## Margin comments on which-path dephasing by a point contact

**On the setting.** An electron in a double-path ring takes path 1, through a dot, or path 2, which avoids it. A quantum point contact (QPC) beside the dot scatters its own electrons with amplitudes $t_1,r_1$ or $t_2,r_2$, depending on the path. Write
$$t_j=\sqrt{T_j}\,e^{i\alpha_j},\qquad r_j=\sqrt{1-T_j}\,e^{i\beta_j},\qquad T_{1,2}=T\pm\tfrac12\delta T,$$
with $0<T<1$ and fixed reference planes for the phases. The relative phase changes by
$$\delta\varphi=(\alpha_1-\alpha_2)-(\beta_1-\beta_2).$$

Premises: the amplitudes do not depend on energy within the bias window, $e$ and $V$ are positive, and the detector is at zero temperature, standing for the limit of $eV$ much larger than the thermal energy. The ring electron keeps its two alternatives for a time $\tau\gg h/eV$, and no other dephasing acts.

**Wrong attempt: do not use this result.** "The detector learns the path from its current. The current depends on the transmission probability, so the phases may be dropped. The overlap of the two detector states is then
$$|O|=\sqrt{T_1T_2}+\sqrt{(1-T_1)(1-T_2)}\simeq1-\frac{\delta T^2}{8T(1-T)}.$$
With $g\,eV/h$ detector electrons per unit time, where $g$ is the spin degeneracy,
$$\Gamma_{\rm wrong}=\frac{g\,eV}{h}\,\frac{\delta T^2}{8T(1-T)}."$$

**The symptom.** Put $T_1=T_2=\tfrac12$ and $\delta\varphi=\pi$. The current is the same for both paths, and the attempt predicts no dephasing. Yet, up to common phases, the two outgoing detector states have amplitudes $(t,r)=(1,1)/\sqrt2$ and $(-1,1)/\sqrt2$. They are orthogonal. A recombiner with output amplitudes $(t\pm r)/\sqrt2$ sends the detector electron to one output for path 1 and to the other for path 2. One electron thus identifies the path completely, so the interference must vanish.

**The faulty line.** It is the first formula for $|O|$. Equal probabilities do not imply equal states. Replacing amplitudes by their moduli gives an upper bound on the overlap, by the triangle inequality, and hence a lower bound on the dephasing.

**The mended overlap.** After one detector electron has scattered, the joint state contains $|1\rangle|\chi_1\rangle$ and $|2\rangle|\chi_2\rangle$, where $|\chi_j\rangle$ has the components $t_j$ and $r_j$. The interference term is multiplied by
$$O=\langle\chi_2|\chi_1\rangle=t_1t_2^*+r_1r_2^*.$$
The phase of $O$ shifts the fringes; its modulus reduces their visibility. Squaring the modulus gives
$$|O|^2=\left[\sqrt{T_1T_2}+\sqrt{(1-T_1)(1-T_2)}\right]^2-4\sqrt{T_1T_2(1-T_1)(1-T_2)}\,\sin^2\frac{\delta\varphi}{2}.$$
To second order in $\delta T$ and $\delta\varphi$, this is
$$|O|^2\simeq1-\frac{\delta T^2}{4T(1-T)}-T(1-T)\,\delta\varphi^2.$$
The square root halves both small terms:
$$|O|\simeq1-\frac{\delta T^2}{8T(1-T)}-\frac{T(1-T)}2\,\delta\varphi^2.$$

**From one electron to a rate.** The bias window supplies $eV/h$ incident electrons per unit time and spin. After $N=g\,eV\tau/h$ of them, the visibility has the factor $|O|^N=e^{-\Gamma\tau}$. Therefore $\Gamma=-(g\,eV/h)\ln|O|$, and to second order
$$\boxed{\Gamma=\frac{g\,eV}{h}\left[\frac{\delta T^2}{8T(1-T)}+\frac{T(1-T)}2\,\delta\varphi^2\right]}$$
This is the decay rate of the visibility itself, not of its square.

**When the phase term vanishes.** Suppose the QPC has equal reflection amplitudes from both sides and equal transmission amplitudes in both directions. Unitarity then demands $r^*t+t^*r=0$, which fixes the relative phase at $\pm\pi/2$. If this holds for both paths and the change is small, $\delta\varphi=0$. A small nonzero $\delta\varphi$ therefore requires that this symmetry be broken for at least one path.

**Size of the error.** Take a model GaAs ring with $T=$ 0.2, $\delta T=$ 5 × 10⁻⁵ and $V=$ 0.1 mV. Assume spin degeneracy $g=$ 2, a phase change $\delta\varphi=$ 0.01 rad and a hold time $\tau=$ 10⁻⁶ s.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Dephasing rate (s$^{-1}$) | 94.5 | 3.87 × 10⁵ |
| Fractional loss of visibility, $1-e^{-\Gamma\tau}$ | 9.44 × 10⁻⁵ | 0.321 |

The wrong rate is too small by a factor
$$\frac{\Gamma}{\Gamma_{\rm wrong}}=1+\left[\frac{2T(1-T)\,\delta\varphi}{\delta T}\right]^2,$$
here 4100. This factor belongs to the assumed phase change. The two terms are equal at $|\delta\varphi|=\delta T/[2T(1-T)]$, which is 1.56 × 10⁻⁴ rad for the stated $T$ and $\delta T$. At that phase change, the attempt already misses half the dephasing rate.

The plot below shows both rates against $\delta\varphi$, with $T=$ 0.2, $\delta T=$ 5 × 10⁻⁵, $V=$ 0.1 mV and $g=$ 2 held fixed. The wrong rate stays flat, whereas the mended rate pulls away from it around the marked phase change, where the two terms are equal, and then grows as $\delta\varphi^2$.

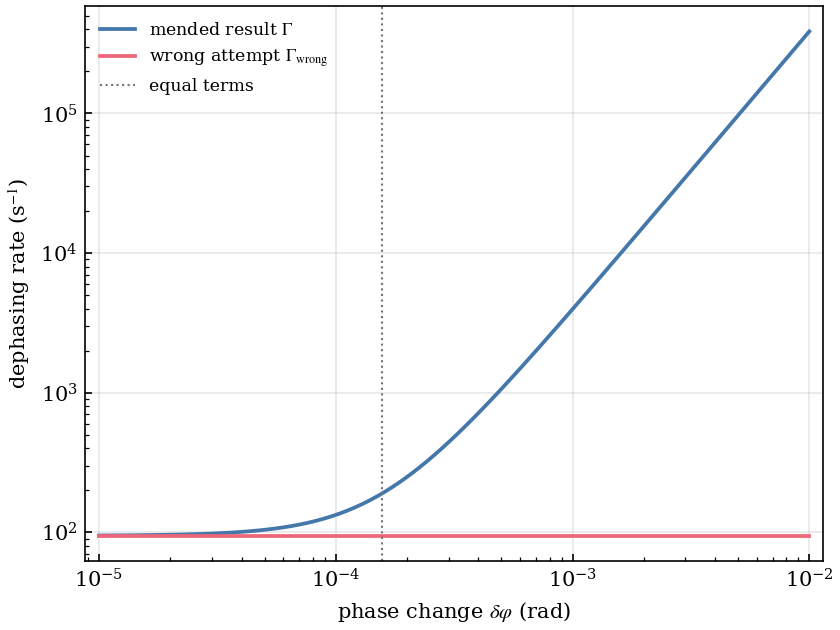

